\section{Constraint count in a covalent network}

\paragraph{Floppy modes.}
Take $N$ atoms with harmonic springs on bond lengths and bond angles. Let $u$ collect the $3N$ displacements and let row $\alpha$ of the matrix $C$ give the first-order change of length or angle $\alpha$. With spring constants $k_\alpha>0$,
\begin{equation}
V=\tfrac12\sum_\alpha k_\alpha (Cu)_\alpha^2 .
\end{equation}
A mode has zero frequency if and only if $Cu=0$. Such modes are called floppy. Their number is
\begin{equation}
3N-\mathrm{rank}\,C\;\ge\;3N-N_c ,
\end{equation}
where $N_c$ is the number of constraints (rows). Equality holds if the rows are independent. The six rigid motions of the whole sample drop out per atom as $N\to\infty$.

\paragraph{Stretching.}
Each bond gives one length constraint and is shared by two atoms. An $r$-coordinated atom therefore carries $r/2$.

\paragraph{Bending, $r\ge2$.}
The bond directions at an atom are $r$ unit vectors with $2r$ degrees of freedom. Rigid rotations take away 3 of them if the bonds are not all collinear. Fixing the shape of the star costs
\begin{equation}
b_r=2r-3\qquad(r\ge 2).
\end{equation}
\begin{itemize}
\item Check, $r=4$: hold the central atom of a tetrahedral star. Four lengths and six angles act on the 12 neighbour coordinates. The null space has dimension 3, so the rank is 9: four lengths plus five independent angles.
\item Planar site, $r=3$: the three angles sum to $2\pi$ as long as the star is planar, and out-of-plane displacements change them in second order. Two in-plane constraints remain. The third is a constraint against leaving the plane. Convention here: it is counted, so $b_3=3$.
\end{itemize}

\paragraph{Bending, $r=1$.}
A single unit vector has 2 degrees of freedom, and rotations take away both. Hence $b_1=0$, whereas $2r-3$ would give $-1$.

\paragraph{Sum.}
Let $x_r$ be the fraction of $r$-fold atoms, with $x_0=0$ and $\langle r\rangle=\sum_r r\,x_r$. Constraints per atom:
\begin{equation}
n_c=\frac{\langle r\rangle}{2}+\sum_{r\ge2}x_r(2r-3)
=\frac52\langle r\rangle-3+x_1 .
\end{equation}
The term $+x_1$ removes the false $-1$ of each one-fold atom. The counted floppy fraction is
\begin{equation}
f=\frac{3-n_c}{3}=2-\frac56\langle r\rangle-\frac{x_1}{3},
\end{equation}
and it vanishes at
\begin{equation}
\langle r\rangle_c=\frac{12}{5}-\frac25\,x_1 .
\end{equation}
Without one-fold atoms this is the Phillips--Thorpe threshold, $\langle r\rangle_c=2.4$.

\paragraph{Reading of $f$.}
For $n_c\le3$ and independent constraints, $f$ is the fraction of floppy modes. For $n_c>3$ the rank cannot exceed $3N$, so at least $N(n_c-3)$ constraints are redundant. A negative $f$ then measures this excess. Mean-field premise: the network is rigid for $n_c>3$ and floppy for $n_c<3$.

\paragraph{Two dimensions.}
A star has $r$ direction angles and one rotation, so $b_r=r-1$, which is correct for $r=1$ too. Then $n_c=\tfrac32\langle r\rangle-1$. Setting $n_c=2$ gives $\langle r\rangle_c=2$, with no shift from one-fold atoms.

\paragraph{What a terminating atom does.}
Back in three dimensions, attach a one-fold atom to an atom that already has $r\ge2$ bonds. Degrees of freedom: $+3$. Constraints: one length and two bends, $+3$. The difference $3N-N_c$ is unchanged. Such an atom neither stiffens nor loosens the count. It acts by occupying a bond that could have linked two network atoms.

\section{Model of a hydrogenated amorphous carbon film}

Premises:
\begin{itemize}
\item Hydrogen, atomic fraction $h$, is one-fold: $x_1=h$.
\item Carbon is threefold or fourfold. A fraction $s$ of the carbon atoms is fourfold.
\item All films of a series share the same $s$.
\item Assumed elastic law: Young's modulus is proportional to the excess of constraints,
\begin{equation}
Y=K\,(n_c-3),\qquad n_c\ge3,
\end{equation}
with one constant $K$ for the series.
\end{itemize}
Constraints per atom are $\tfrac12$ for hydrogen, $\tfrac92$ for threefold carbon and $7$ for fourfold carbon. Hence
\begin{equation}
n_c-3=\frac{3+5s}{2}-\frac{8+5s}{2}\,h .
\end{equation}
The modulus is a straight line in $h$:
\begin{equation}
Y=A-Bh,\qquad A=\frac{K(3+5s)}{2},\qquad B=\frac{K(8+5s)}{2}.
\end{equation}

\paragraph{Inversion.}
Subtract: $B-A=\frac{5}{2}K$. Therefore
\begin{equation}
K=\frac25(B-A),\qquad s=\frac{A}{B-A}-\frac35 .
\end{equation}
The line crosses zero at the threshold composition
\begin{equation}
h_c=\frac AB=\frac{3+5s}{8+5s},\qquad s=\frac{h_c}{1-h_c}-\frac35 .
\end{equation}
So $h_c$ alone fixes $s$. The constant $K$ follows from the line continued to $h=1$, where its value is $A-B=-\frac{5}{2}K$. This continuation is algebra, not a film.

\section{Data}

The readings below are made for the exercise and rounded as data are. They stand for five films, with hydrogen fraction and Young's modulus measured on each.

\begin{center}
\begin{tabular}{ccc}
film & $h$ & $Y$ (GPa)\\ \hline
1 & 0.10 & 165\\
2 & 0.18 & 131\\
3 & 0.26 & 105\\
4 & 0.34 & 73\\
5 & 0.42 & 43
\end{tabular}
\end{center}

Errors, also set for the exercise, as standard deviations with rounding included:
\begin{itemize}
\item independent scatter of each modulus, $\sigma_Y=2$ GPa;
\item independent scatter of each hydrogen fraction, $\sigma_h=0.005$;
\item common relative calibration error of all hydrogen fractions, $\sigma_\varepsilon=0.02$;
\item common relative calibration error of all moduli, $\sigma_\eta=0.05$.
\end{itemize}
The four sources are independent of each other. Wanted: $K$, $s$, the threshold, and their errors.

\section{Fit}

\paragraph{Weights.}
Write the true fraction as reading plus error, $h_i+e_i$. Then $Y_i=A-Bh_i-Be_i$ plus the modulus error. To first order in the errors, hydrogen scatter acts as modulus scatter of size $B\sigma_h$. The combined variance is
\begin{equation}
\sigma^2=\sigma_Y^2+B^2\sigma_h^2 ,
\end{equation}
equal for all films. Equal weights follow.

\paragraph{Least squares.}
With $n=5$, means $\bar h,\bar Y$ and $S=\sum_i(h_i-\bar h)^2$,
\begin{equation}
B=-\frac1S\sum_i(h_i-\bar h)Y_i,\qquad A=\bar Y+B\bar h .
\end{equation}
Numbers: $\bar h=0.260$, $\bar Y=103.4$ GPa, $S=0.0640$. Result:
\begin{equation}
A=201.6\ \mathrm{GPa},\qquad B=377.5\ \mathrm{GPa}.
\end{equation}

\paragraph{Parameters.}
\begin{equation}
K=70.4\ \mathrm{GPa},\qquad s=0.545,\qquad h_c=0.534.
\end{equation}
All five films have $h<h_c$, as the elastic law requires.

\paragraph{Is a line acceptable?}
The combined scatter is $\sigma=2.75$ GPa. The sum of squared residuals divided by $\sigma^2$ is $\chi^2=1.43$. For Gaussian errors and two fitted parameters its mean is $n-2=3$ and its standard deviation $\sqrt6$. The value lies within one standard deviation of the mean, so these data do not contradict the line.

The five measured moduli are compared with the fitted line $Y=A-Bh$, drawn for fixed $A=201.6$ GPa and $B=377.5$ GPa. The readings follow the line closely from $h=0.10$ to $h=0.42$. The zero of the line, at $h_c=0.534$, lies beyond the richest film, so the threshold is reached only by extrapolation.

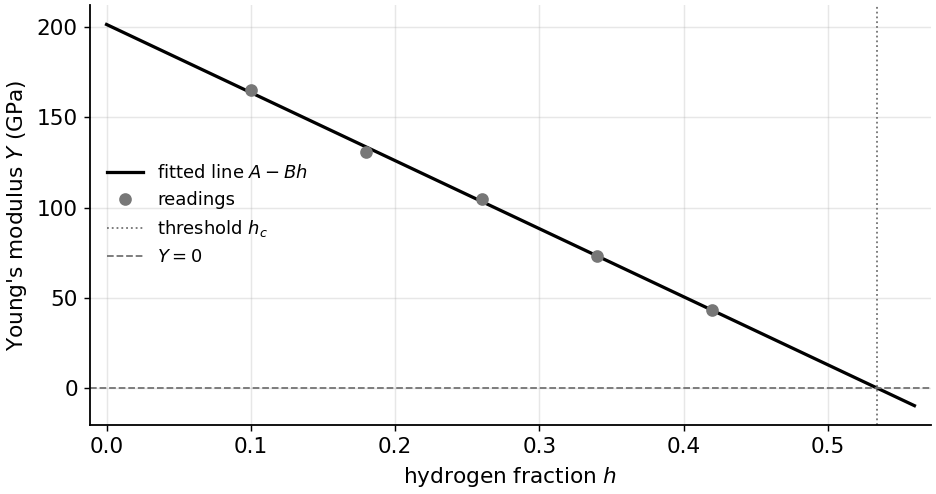

\section{How errors carry through}

\paragraph{Scatter.}
Let $L(h)=A-Bh=\bar Y-B(h-\bar h)$ be the fitted line. Since $\sum_i(h_i-\bar h)=0$, the errors of $\bar Y$ and $B$ are uncorrelated. Their variances are $\sigma^2/n$ and $\sigma^2/S$. Hence
\begin{equation}
\sigma_L^2(h)=\sigma^2\left[\frac1n+\frac{(h-\bar h)^2}{S}\right].
\end{equation}
Each parameter needs this formula at one place.
\begin{itemize}
\item $K=-\tfrac25L(1)$, so
\begin{equation}
\sigma_K=\frac25\,\sigma\sqrt{\frac1n+\frac{(1-\bar h)^2}{S}} .
\end{equation}
\item $L(h_c)=0$. A line raised by $\delta L$ at $h_c$ moves its zero by $\delta h_c=\delta L/B$, so
\begin{equation}
\sigma_{h_c}=\frac{\sigma}{B}\sqrt{\frac1n+\frac{(h_c-\bar h)^2}{S}} .
\end{equation}
\item Differentiate $s(h_c)$:
\begin{equation}
\frac{ds}{dh_c}=\frac1{(1-h_c)^2},\qquad \sigma_s=\frac{\sigma_{h_c}}{(1-h_c)^2}.
\end{equation}
\end{itemize}
The magnification from $h_c$ to $s$ is $4.60$ here.

\paragraph{Hydrogen calibration.}
Let all true fractions be $(1+\varepsilon)$ times the readings. Then $A$ stays, $B\to B/(1+\varepsilon)$ and $h_c\to(1+\varepsilon)h_c$. To first order
\begin{equation}
\delta h_c=\varepsilon h_c,\qquad
\delta s=\frac{\varepsilon h_c}{(1-h_c)^2},\qquad
\delta K=-\frac25B\varepsilon .
\end{equation}
The errors of $s$ and $K$ from this source have opposite signs. More films with the same calibration do not reduce them.

\paragraph{Modulus calibration.}
Let all true moduli be $(1+\eta)$ times the readings. Then $A$ and $B$ scale alike. The ratio $A/B$ stays, so $h_c$ and $s$ are untouched, and $\delta K=\eta K$.

\paragraph{Budget.}
\begin{center}
\begin{tabular}{lccc}
source & $h_c$ & $s$ & $K$ (GPa)\\ \hline
scatter & 0.0085 & 0.039 & 3.3\\
hydrogen calibration & 0.011 & 0.049 & 3.0\\
modulus calibration & 0 & 0 & 3.5\\ \hline
in quadrature & 0.014 & 0.063 & 5.7
\end{tabular}
\end{center}
For $s$ the hydrogen calibration outweighs the scatter. The answer to the inverse problem is
\begin{equation}
s=0.55\pm0.06,\qquad K=(70\pm6)\ \mathrm{GPa}.
\end{equation}

\section{Threshold in terms of coordination}

The mean coordination of a film is
\begin{equation}
\langle r\rangle=(1-h)(3+s)+h .
\end{equation}
Insert $h=h_c(s)$:
\begin{equation}
\langle r\rangle_c=\frac{18+10s}{8+5s}=\frac{12}5-\frac25h_c ,
\end{equation}
the general threshold with $x_1=h_c$. Numerically
\begin{equation}
\langle r\rangle_c=2.186\pm0.005.
\end{equation}
The factor $2/5$ shrinks the error: the threshold coordination is better determined than the threshold composition.

\paragraph{Films of the series.}
At the fitted $s$:
\begin{center}
\begin{tabular}{cccc}
film & $\langle r\rangle$ & $\tfrac{12}5-\tfrac25h$ & $f$\\ \hline
1 & 3.29 & 2.36 & −0.776\\
3 & 2.88 & 2.30 & −0.490\\
5 & 2.48 & 2.23 & −0.204
\end{tabular}
\end{center}
All three values of $f$ are negative: these films are overconstrained. The fitted modulus is recovered as $Y=-3Kf$.

\paragraph{A film between the two thresholds.}
Take $h=0.48$ at the same $s$ and $K$. Then $\langle r\rangle=2.32$, below $12/5$. The rule without the one-fold term would call the film floppy. The full count gives $f=-0.0964$, still negative, and a modulus
\begin{equation}
L(h)=(20\pm3)\ \mathrm{GPa},
\end{equation}
where the error is that of the fitted line from scatter. The line value is more than five times this error, so within the model the film is rigid.

\section{What the one-fold correction does to the inference}

Suppose hydrogen is wrongly given $2r-3=-1$ bending constraints. It then carries $-\tfrac12$ in place of $+\tfrac12$, and
\begin{equation}
A=\frac{K'(3+5s')}2,\qquad B=\frac{K'(10+5s')}2,\qquad B-A=\frac72K' .
\end{equation}
Solve for the wrong fourfold fraction:
\begin{equation}
s'=\frac75\,\frac{h_c}{1-h_c}-\frac35,\qquad
s'-s=\frac25\,\frac{h_c}{1-h_c}.
\end{equation}
\begin{itemize}
\item From the same line, $s'=1.00$ in place of $s=0.545$. The shift is more than five times the error of $s$.
\item Both counts have two parameters and reproduce the same $A$ and $B$. Moduli of one series cannot tell them apart by quality of fit.
\item The bound $s'\le1$ does not decide either: $s'$ differs from 1 by less than its own error, $\tfrac75$ of that of $s$.
\item An independent value of the fourfold fraction, with an error small against $s'-s$, does decide.
\end{itemize}

\section{Better placed films}

In $\sigma_{h_c}$ the term $(h_c-\bar h)^2/S$ is the price of extrapolation. Raise all five hydrogen fractions by $0.08$. The spacing and $S$ stay, and the richest film remains below $h_c$. With the same $A$, $B$ and $\sigma$, the scatter error of $h_c$ is multiplied by
\begin{equation}
\sqrt{\frac{1/n+(h_c-\bar h-0.08)^2/S}{1/n+(h_c-\bar h)^2/S}}=0.758.
\end{equation}
The scatter error of $s$ falls by the same factor. The calibration part, $\varepsilon h_c/(1-h_c)^2$, contains no $\bar h$ and stays. Moving the films therefore helps against scatter, and a better hydrogen standard helps against the larger part of the error in $s$.